THERMAL-NOISE FLOOR OF A CURRENT-MODE ACTIVE DETECTOR PIXEL

The passage under comment

A polysilicon pixel amplifier of transconductance gm has its gate on a sensor node of capacitance Cp. Its drain current is integrated for a time T, which gives the charge gain G = gm T/Cp. White channel noise of one-sided density 4 kB Θ γ gm then gives the input-referred charge variance

σ_Q² = 2 γ kB Θ Cp/G

at temperature Θ. Reset noise and flicker noise are excluded.

Comment 1, on “a sensor node of capacitance Cp”

The signal is a charge Q placed on the gate node before the integration starts. Q carries its sign: positive charge raises the gate potential of the n-channel amplifier considered here. During the window 0 < t < T the node is isolated and free of leakage, so Q stays where it is.

Every other electrode that couples to the node is held at a fixed potential. The source is grounded. The drain is held by the virtual ground of an ideal charge amplifier, through a read switch whose closed resistance is taken as zero. The detector bias and the reference plate of the storage capacitor are fixed as well. With all these potentials fixed, the node charge depends on the gate potential alone, and a small added charge Q changes that potential by

v = Q/Cp.

Here Cp is the derivative of the node charge with respect to the gate potential at the operating point. It therefore contains the detector capacitance, the storage capacitance and the gate capacitance of the amplifier itself. Comment 8 uses this last contribution.

Two more premises belong here. The channel follows the gate without delay, and fluctuations inside the channel do not move the gate potential. The second premise removes noise induced on the gate by the channel.

Comment 2, on “which gives the charge gain G = gm T/Cp”

The transistor is in saturation and its response is linearised about a bias current I0:

i(t) = I0 + gm v + i_n(t),

where i_n is the channel noise, with zero mean. The bias charge I0 T is taken as known and is subtracted without adding noise. The recorded charge is then

q = ∫₀ᵀ [i(t) − I0] dt = gm v T + ∫₀ᵀ i_n(t) dt.

Inserting v = Q/Cp gives

q = G Q + q_n, with G = gm T/Cp and q_n = ∫₀ᵀ i_n(t) dt.

The unit of gm is A/V, that of T is s and that of Cp is A s/V, so G is a pure number. The charge q is delivered by the supply. The signal charge controls this flow and is not consumed by it, which is why G grows in proportion to T and can exceed 1.

The drain current flows out of the summing node of the charge amplifier and is supplied through its feedback capacitor Cf, so the charge q changes the output voltage by +q/Cf. The factor 1/Cf multiplies signal and noise alike, so Cf drops out of every input-referred quantity below.

The timing premise matters. If Q arrived at a time t₁ inside the window, the current step would last for T − t₁, and the gain would be gm (T − t₁)/Cp.

The linear premise can be checked for a square-law transistor, whose saturation current is proportional to the square of the overdrive Vov, the gate voltage minus the threshold voltage. Expanding the square gives the current change

gm v [1 + v/(2 Vov)].

The linear gain thus requires |v| to be small compared with 2 Vov.

Comment 3, on “one-sided density”

A density without its convention leaves a factor of 2 open. Let R(τ) be the mean of i_n(t) i_n(t + τ), for stationary noise. The one-sided density S(f) is defined for f > 0 by

S(f) = 4 ∫₀^∞ R(τ) cos(2πfτ) dτ,

and the mean square current is R(0) = ∫₀^∞ S(f) df. A two-sided density spreads the same mean square over negative and positive frequencies, so its value is S/2.

Write S₁ = 4 kB Θ γ gm for the constant one-sided density of the passage. At zero frequency the definition gives

∫ R(τ) dτ over all τ = S₁/2.

This area under the correlation function, rather than S₁ itself, sets the variance of a time integral. Comment 5 shows how.

Comment 4, on “γ”

The final formula holds for any constant γ. Its value comes from a channel model, and the following premises give γ = 2/3: a long channel of length L and width W, constant mobility μ, gate capacitance per area Cox, and local thermal noise at the temperature Θ.

Let V be the channel potential relative to the source, and let x run from source to drain. The channel conductance per unit length, in the sense that I dx = g dV, is

g(V) = K (Vov − V), with K = μ W Cox.

In saturation the drain end of the channel sits at V = Vov, and the pinched-off section has zero length in this model. Integrating I dx = g dV along the channel gives

I L = ∫ g dV = K Vov²/2,

with V running from 0 to Vov. Hence I = K Vov²/(2L) and gm = dI/dVov = K Vov/L.

Now put a small voltage source e in series with the slice at x. The potential jumps by e there without using up any channel length, so the interval of width e drops out of the integral of g. The end potentials are fixed, and the current changes by −g e/L. A slice of length dx has the resistance dx/g, and by the Nyquist theorem its voltage noise has the one-sided density 4 kB Θ dx/g. The slices fluctuate independently, so their contributions to the current density add:

S₁ = ∫ (g/L)² (4 kB Θ/g) dx = (4 kB Θ/L²) ∫ g dx.

Replacing dx by g dV/I gives

∫ g dx = (1/I) ∫ g² dV = (K² Vov³/3) / [K Vov²/(2L)] = (2/3) K L Vov.

Therefore S₁ = 4 kB Θ (2/3) K Vov/L = 4 kB Θ (2/3) gm, which is the stated density with γ = 2/3.

The factor differs from 1 because the noise is generated along a channel whose conductance falls from K Vov at the source to zero at the drain. The mean of g along x is (2/3) K Vov, and this mean is what enters.

Comment 5, on “then gives”: the variance of the integrated noise

The two words hide the central step. The mean square of q_n is a double integral,

⟨q_n²⟩ = ∫₀ᵀ ∫₀ᵀ R(t − t′) dt dt′.

Strictly white noise would have an infinite mean square current. To avoid manipulating an infinite quantity, give the noise a short memory τc and let τc go to zero at the end:

R(τ) = [S₁/(4τc)] exp(−|τ|/τc).

Its density is S₁/[1 + (2πfτc)²], which tends to S₁ at every fixed frequency as τc → 0. The area under R is S₁/2 for every τc, as comment 3 requires.

The integrand is symmetric in t and t′, so the square is twice the triangle t′ < t. The inner integral over t′ is

∫₀ᵗ exp[−(t − t′)/τc] dt′ = τc [1 − exp(−t/τc)].

Integrating over t from 0 to T and multiplying by 2 S₁/(4τc) gives

⟨q_n²⟩ = (S₁/2) {T − τc [1 − exp(−T/τc)]}.

The bracket [1 − exp(−T/τc)] lies between 0 and 1. The result thus falls short of S₁ T/2 by a relative amount smaller than τc/T. In the white limit

⟨q_n²⟩ = S₁ T/2 = 2 γ kB Θ gm T.

The mean square current R(0) = S₁/(4τc) diverges in this limit, while the mean square charge stays finite. Integration makes the white-noise premise usable.

The linear growth with T has a direct reading. Sections of the window separated by many memory times contribute independent charges, and the variances of independent charges add.

Comment 6, on the same step in the frequency domain

The same factor must follow from the density and the filter. Integration over the window multiplies a component of frequency f by ∫₀ᵀ exp(−2πift) dt, whose squared modulus is

|H(f)|² = sin²(πfT)/(πf)².

With the one-sided density the integral runs over positive frequencies:

⟨q_n²⟩ = S₁ ∫₀^∞ sin²(πfT)/(πf)² df.

Substituting u = πfT turns the integral into (T/π) ∫₀^∞ (sin u/u)² du. An antiderivative of (sin u/u)² is

Si(2u) − sin²u/u,

where Si(z) = ∫₀ᶻ (sin y/y) dy. Differentiation confirms this: the first term gives sin(2u)/u, and the second gives −sin(2u)/u + sin²u/u². At u = 0 the antiderivative vanishes. As u → ∞ its second term tends to zero and Si tends to π/2. The integral over f is therefore (T/π)(π/2) = T/2, and

⟨q_n²⟩ = S₁ T/2,

in agreement with comment 5.

Dividing q_n by T gives the mean noise current over the window, with variance S₁/(2T). The noise bandwidth of a window of length T is thus 1/(2T) in the one-sided convention. Using 1/T with the one-sided density would double the variance.

Comment 7, on “input-referred”

The input-referred noise is the fluctuation of the estimate q/G of the signal charge. From comment 2,

q/G = Q + q_n/G.

The estimate has the mean Q, because q_n has zero mean. G is a fixed number, so the variance is divided by its square:

σ_Q² = ⟨q_n²⟩/G² = 2 γ kB Θ gm T/G².

The definition of G gives gm T = G Cp. Inserting this in the numerator cancels one power of G:

σ_Q² = 2 γ kB Θ Cp/G.

Inserting G = gm T/Cp once more gives the equivalent form

σ_Q² = 2 γ kB Θ Cp²/(gm T).

The dimensions agree: kB Θ is an energy, energy times capacitance is a squared charge, and γ and G are pure numbers.

The signal part of q grows as T and the rms noise charge as √T. Their ratio improves as √T, which is the origin of the factor 1/G in the variance.

Comment 8, on how the floor depends on Cp and on the transistor width

The two forms of the result seem to disagree about Cp. They answer different questions. At fixed gm and T the rms noise σ_Q is proportional to Cp. At fixed gain G it is proportional to √Cp, because T or gm must then grow with Cp to hold G constant.

The gate capacitance inside Cp also limits what a wider transistor can achieve. Keep the channel length, the overdrive, γ and T fixed, and vary the width W. Write Cp = C₀ + aW and gm = bW, where C₀ collects every contribution that does not depend on W. Then

σ_Q² = (2 γ kB Θ/T) (C₀ + aW)²/(bW).

Expanding the square gives

(C₀ + aW)²/(bW) = (C₀²/W + a²W + 2aC₀)/b.

The sum C₀²/W + a²W is at least 2aC₀, since the arithmetic mean of two positive numbers is at least their geometric mean. Equality requires C₀²/W = a²W, hence aW = C₀. The variance is lowest when the width-dependent capacitance equals the rest of the node capacitance, and its minimum is

σ_Q²(min) = 8 γ kB Θ C₀ a/(bT).

The ratio a/b is the width-dependent gate capacitance divided by the transconductance. It is a time that does not depend on W. Up to aW = C₀ a higher transconductance gained through width lowers the floor. Beyond that point the added capacitance outweighs it.

Comment 9, on “floor”

The word claims that no better use of the same window exists. For linear readout this can be proved. Replace plain integration by a real weight w(t), square-integrable on the window and with nonzero integral. The estimate

Q_w = (Cp/gm) ∫₀ᵀ w(t) [i(t) − I0] dt / ∫₀ᵀ w(t) dt

has the mean Q. For white noise the variance of ∫ w i_n dt is (S₁/2) ∫ w² dt, by the argument of comment 5 with each instant weighted by w. Hence

Var(Q_w) = (Cp/gm)² (S₁/2) ∫ w² dt/(∫ w dt)².

The Cauchy–Schwarz inequality, applied to w and the constant function 1, states that

(∫ w dt)² ≤ T ∫ w² dt,

with equality for constant w. It follows that

Var(Q_w) ≥ (Cp/gm)² S₁/(2T) = 2 γ kB Θ Cp²/(gm T).

The right side is the variance of comment 7. Plain integration therefore reaches the lowest variance among these linear weightings. A ramp w = t shows the cost of departing from it: ∫ w² dt = T³/3 and (∫ w dt)² = T⁴/4, so the variance is 4/3 times the floor.

Comment 10, on “reset noise is excluded”

The exclusion can be given a size and a method. Suppose that before each exposure a switch connects the node to a fixed potential until thermal equilibrium at Θ is reached, and then opens without adding charge. By classical equipartition, a charge deviation q_r with energy q_r²/(2Cp) has the mean energy kB Θ/2. Thus

⟨q_r²⟩ = kB Θ Cp.

The channel noise of comment 7 is 2γ/G times this variance. It can lie below kB Θ Cp without contradicting equipartition: equipartition governs the charge on the node, whereas σ_Q² describes how precisely the amplifier current reports that charge.

A single reading contains both contributions. The reset charge was frozen before the window, so it is independent of the later channel noise, and the variances add:

σ²(single) = kB Θ Cp (1 + 2γ/G).

The reset charge can be removed by reading twice. Integrate for T after the reset and before the signal arrives, then for another T after it has arrived, and subtract. The same q_r and the same bias charge I0 T appear in both readings and cancel, provided that the node is neither reset nor leaking in between and that I0 is unchanged.

The channel noise does not cancel. For two adjacent windows the memory model of comment 5 gives the covariance

(S₁ τc/4) [1 − exp(−T/τc)]²,

which vanishes as τc → 0. The two noise charges are then uncorrelated, and the variance of their difference is the sum of their variances:

σ²(difference) = 4 γ kB Θ Cp/G.

Subtracting the two results gives

σ²(single) − σ²(difference) = kB Θ Cp (1 − 2γ/G).

The double reading has the lower variance when G > 2γ. The formula of the passage describes one window with a known reset charge and a known bias charge. If both are measured in a second window of equal length, its variance doubles.

Comment 11, a numerical illustration for a polysilicon pixel

Take a model polysilicon pixel at Θ = 300 K with an integration time T = 20 µs. Its transconductance gm = 50 µA/V, its total node capacitance Cp = 1 pF and its overdrive Vov = 2 V are assumed. The channel is the long, constant-mobility channel of comment 4, so γ = 2/3. The results belong to this model.

The charge gain is

G = gm T/Cp = 1000.

The integrated channel noise at the output is

√(2 γ kB Θ gm T) = 2.35 × 10⁻¹⁵ C rms.

Referred to the input, the floor is

σ_Q = √(2 γ kB Θ Cp/G) = 2.35 × 10⁻¹⁸ C rms,

which corresponds to 14.7 electrons rms.

The reset noise of the same node, √(kB Θ Cp), is 402 electrons rms. Here G exceeds 2γ, so the double reading of comment 10 is the better choice when the reset charge is unknown. Its channel noise is 20.7 electrons rms.

The curves of the single and the double reading cross at G = 2γ, which this pixel reaches at T = 26.7 ns. The figure shows their rms noise and the thermal floor σ_Q against the integration time T of one window, with Θ = 300 K, gm = 50 µA/V, Cp = 1 pF and γ = 2/3 held fixed. At long T the single reading levels off at the reset noise, while the double reading keeps falling as 1/√T, a factor √2 above the floor.

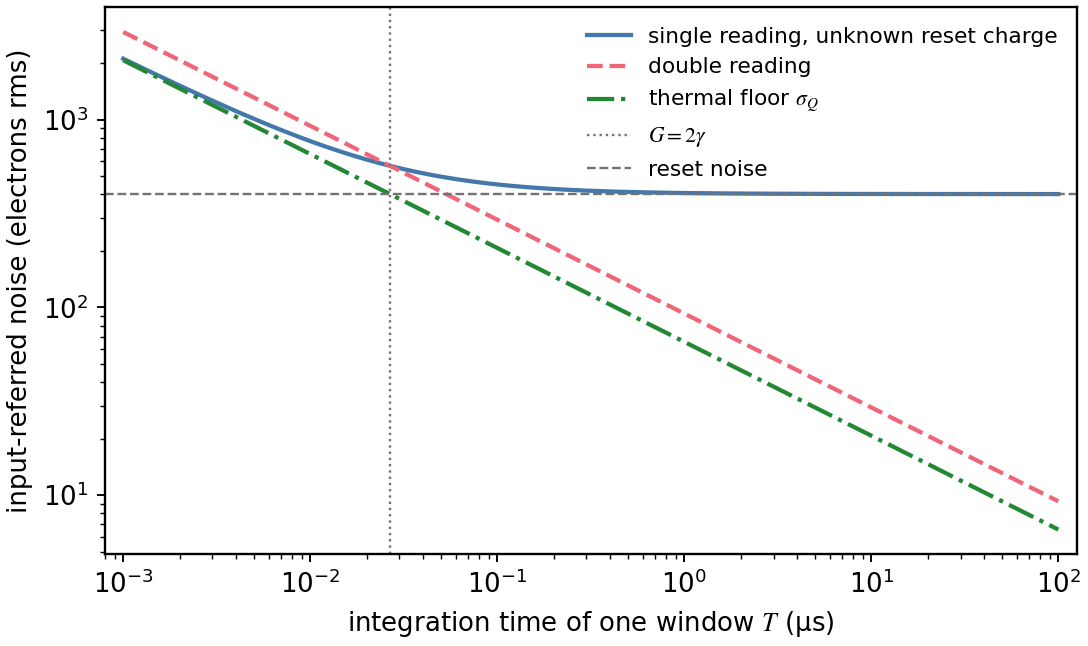

The bias current sets a condition on the subtraction. The square law of comment 4 gives I0 = gm Vov/2 = 50 µA, and the bias charge is I0 T = 1.00 × 10⁻⁹ C. A relative error of 2.35 × 10⁻⁶ in the subtracted bias charge equals the rms channel noise of one window. For a single reading to be limited by the thermal floor, the bias charge must be known to better than this fraction.